# What ideal contacts do in the transmission law of a quantum dot

Dear Marta,

Suppose each of the two point contacts of a chaotic quantum dot reflects a small fraction $R$ of the electrons that reach it. The mean transmission then falls by $2R\beta/(\beta+4)$ to first order in $R$. This letter shows where ideal contacts enter the usual law, derives the correction, and puts numbers on it for a model dot.

## The dot and the law

The dot is formed in a two-dimensional electron channel of a semiconductor. Each contact carries one open orbital mode. The electrons are noninteracting and phase coherent, and the conductance is taken in linear response at zero temperature, so

$$G=\frac{2e^2}{h}\,T .$$

The index $\beta$ names the symmetry:

- $\beta=1$: time-reversal and spin-rotation symmetry both hold.
- $\beta=2$: time reversal is broken, and spin rotation holds.
- $\beta=4$: time reversal holds, and spin rotation is broken.

With ideal contacts the law over an ensemble of chaotic dots is

$$P_0(T)=\frac{\beta}{2}\,T^{\beta/2-1},\qquad 0<T<1 .$$

Its moments are $m_n=\langle T^n\rangle_0=\beta/(\beta+2n)$. The means are therefore $1/3$, $1/2$, $2/3$ and the variances $4/45$, $1/12$, $1/18$ for $\beta=1,2,4$.

## Where the assumption enters

Write the scattering matrix of the dot with ideal contacts as

$$S_0=\begin{pmatrix}\cos\theta\,e^{i\alpha} & i\sin\theta\,e^{i(\alpha+\delta)/2}Q\\ i\sin\theta\,e^{i(\alpha+\delta)/2}Q^\dagger & \cos\theta\,e^{i\delta}\end{pmatrix},\qquad 0\le\theta\le\pi/2 .$$

Here $Q$ is a unit real number, a unit complex number or a unit quaternion for $\beta=1,2,4$. A unit quaternion stands for a $2\times2$ matrix of SU(2), and the diagonal entries then multiply the $2\times2$ unit matrix. The transmission is $T_0=\sin^2\theta$.

With $\mu=\alpha+\delta$ and $\nu=\alpha-\delta$, the squared distance between neighbouring matrices, $\sum_{ij}|dS_{ij}|^2$, is

$$ds^2=2\,d\theta^2+\tfrac12 d\mu^2+\tfrac12\cos^2\theta\,d\nu^2+2\sin^2\theta\,|dQ|^2 .$$

For $\beta=4$, $|\cdot|^2$ means half the trace of the matrix times its adjoint. The cross terms between $d\mu$ and $dQ$ cancel between the two off-diagonal entries.

Since $Q$ has $\beta-1$ free angles, the volume element is proportional to

$$\cos\theta\,\sin^{\beta-1}\theta\,d\theta\;\propto\;d\big(T_0^{\beta/2}\big).$$

If $S_0$ is spread uniformly in this volume, $T_0^{\beta/2}$ is uniform on $[0,1]$, and $P_0$ follows.

The word "uniformly" carries the assumption. The volume does not change under $S_0\to e^{i\varphi}S_0$, so a uniform ensemble has $\langle S_0\rangle=0$. A contact that reflects adds an amplitude that never enters the dot and is the same for every member of the ensemble. The mean scattering matrix is then nonzero, and the uniform measure no longer describes the whole device.

## Putting the reflection back

I keep the uniform ensemble for $S_0$ and place a reflecting contact in front of each port. Contact $j$ has reflection amplitude $r_j$ from the lead side, $-r_j$ from the dot side, and transmission amplitude $t_j=\sqrt{1-r_j^2}$, with $r_j$ real and $0\le r_j<1$. The contacts are reciprocal and leave the spin alone. Any further phases they have can be absorbed into the lead waves and into $S_0$, whose measure they leave unchanged.

Let $r$ and $t$ be the diagonal matrices of these amplitudes. Summing all returns to the contacts gives

$$S=r+t\,(1+S_0r)^{-1}S_0\,t .$$

Every term after the first contains a positive power of $S_0$, so $\langle S\rangle=r$.

Inverting the matrix and taking the off-diagonal entry, with $R_j=r_j^2$ and $\rho=\sqrt{1-T_0}$, gives

$$T=\frac{(1-R_1)(1-R_2)\,T_0}{|D|^2},$$

$$D=1+\rho\,(r_1e^{i\alpha}+r_2e^{i\delta})+r_1r_2\,e^{i(\alpha+\delta)} .$$

This form holds for all three $\beta$, because $QQ^\dagger=1$ and the diagonal entries are scalars.

The volume element does not depend on $\alpha$ or $\delta$. These phases are therefore uniform and independent of each other and of $T_0$. Expand

$$D^{-n}=1-n\rho\,(r_1e^{i\alpha}+r_2e^{i\delta})+\dots$$

The second-order terms all carry a phase and average to zero when multiplied by 1. The product of $D^{-n}$ with its conjugate thus leaves

$$\langle|D|^{-2n}\rangle_{\alpha,\delta}=1+n^2(1-T_0)(R_1+R_2)+\dots$$

Multiplying by $T_0^n(1-R_1)^n(1-R_2)^n$ and averaging over $T_0$ gives, to first order in the $R_j$,

$$\langle T^n\rangle=m_n+(R_1+R_2)\big[n(n-1)\,m_n-n^2m_{n+1}\big].$$

## The first correction

With $b=\beta/2$, the density that reproduces all these moments is

$$P(T)=b\,T^{b-1}\Big\{1+(R_1+R_2)(b+1)\big[b-(b+1)T\big]\Big\}.$$

What has been derived is a statement about averages of polynomials in $T$, and the formula is to be read in that sense. The bracket is positive for $T<b/(b+1)$ and negative above. That crossing point is the ideal mean, so weight moves from above the ideal mean to below it.

Setting $n=1$ gives the mean:

$$\langle T\rangle=\frac{\beta}{\beta+2}-\frac{\beta}{\beta+4}\,(R_1+R_2).$$

The coefficient is the ideal second moment. Two opposing effects produce it. The factors $(1-R_j)$ lower the transmission by $(R_1+R_2)m_1$, and repeated returns to the dot restore $(R_1+R_2)(m_1-m_2)$.

The variance changes by

$$\delta\,\mathrm{var}\,T=(R_1+R_2)\,\frac{2b(b-1)}{(b+1)(b+2)(b+3)} .$$

It falls for $\beta=1$, stays put to this order for $\beta=2$, and rises for $\beta=4$. An unchanged variance at $\beta=2$ is therefore no sign that the contacts are ideal.

## A check to all orders for equal contacts

For $R_1=R_2=R$ and $r=\sqrt R$, the phase averages can be done in closed form. Averaging $1/|D|^2$ over $\delta$ gives

$$\frac{1}{(1-R)\,(1+R+2r\rho\cos\alpha)} ,$$

and averaging over $\alpha$ then leads to

$$\langle T\rangle=\left\langle\frac{(1-R)\,T_0}{\sqrt{(1-R)^2+4RT_0}}\right\rangle_0 .$$

Expanding in $R$,

$$\langle T\rangle=m_1-2R\,m_2+\frac{2\beta^2}{(\beta+4)(\beta+6)}\,R^2+\dots$$

The first-order term agrees with the result above, and the second-order term has the opposite sign.

The mean transmission $\langle T\rangle$ is plotted against the reflection probability $R$ of two equal contacts, to all orders and to first order, for the three symmetry classes. Each full curve starts along its first-order line and then bends above it, so the first-order formula overstates the fall. At a given $R$ the gap is widest for $\beta=4$ and narrowest for $\beta=1$.

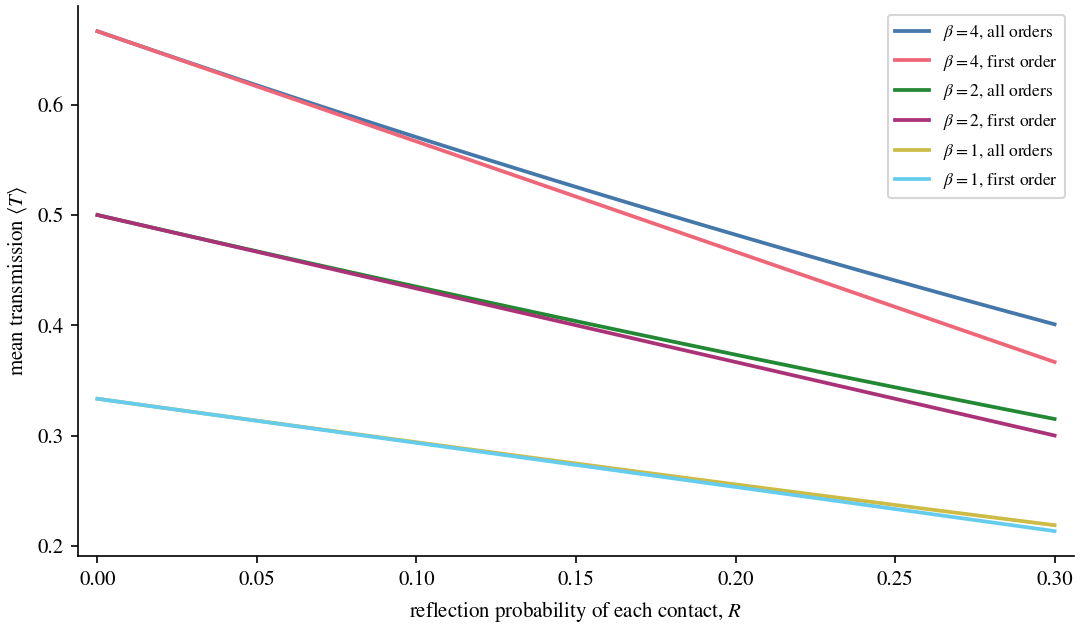

## How large it is in a model dot

To find $R$, take each contact as a smooth barrier along the current direction, $V(x)=V_0-\tfrac12m\omega^2x^2$, in the lowest subband, without mixing between subbands. The parabolic-barrier formula gives

$$R=\frac{1}{1+\exp\!\big[2\pi(E_F-V_0)/\hbar\omega\big]} .$$

I assume $\hbar\omega=$ 1.0 meV and a Fermi energy $E_F$ that lies 0.5 meV above the barrier top, with the second subband closed. Both contacts are alike, and the same $R$ is used for the three symmetry classes. Then $R=$ 0.0414, and the mean transmission is as follows.

| $\beta$ | ideal mean | first-order fall | mean to first order | mean to all orders in $R$ |
|---|---|---|---|---|
| 1 | 1/3 | 0.0166 | 0.3168 | 0.3169 |
| 2 | 1/2 | 0.0276 | 0.4724 | 0.4727 |
| 4 | 2/3 | 0.0414 | 0.6252 | 0.6259 |

In each row the first-order mean misses the last column by less than a fiftieth of the fall itself. Relative to the ideal mean, the fall is $2R(\beta+2)/(\beta+4)$. That is 4.97 percent for $\beta=1$, 5.52 percent for $\beta=2$ and 6.21 percent for $\beta=4$. The same percentages apply to the mean conductance, since $G$ is proportional to $T$.

The variance moves by −3.16 thousandths for $\beta=1$ and by 5.52 thousandths for $\beta=4$, to first order.

## What this means for your averages

Suppose you average over $N$ statistically independent dot configurations. With the ideal variance, the standard error of the mean is $\sqrt{\mathrm{var}\,T/N}$. It equals the first-order fall when

$$N=\frac{\mathrm{var}\,T}{(2R\,m_2)^2} .$$

For the model dot this is 324 configurations for $\beta=1$, 109 for $\beta=2$ and 32 for $\beta=4$. With fewer configurations than that, the shift lies below one standard error.

Opening the contacts further reduces the correction. If the Fermi energy is raised to an assumed 1.0 meV above the barrier top, with the second subband still closed, $R$ drops to 0.00186 and the fall for $\beta=1$ to 7.46 × 10⁻⁴.

You can also avoid the barrier model. One contact measured on its own, without the dot in series, has conductance $(2e^2/h)(1-R_j)$ under the same premises. Two such readings fix $R_1+R_2$, and the formula for $\langle T\rangle$ then gives the corrected mean with no adjustable parameter.

Yours,
Henrik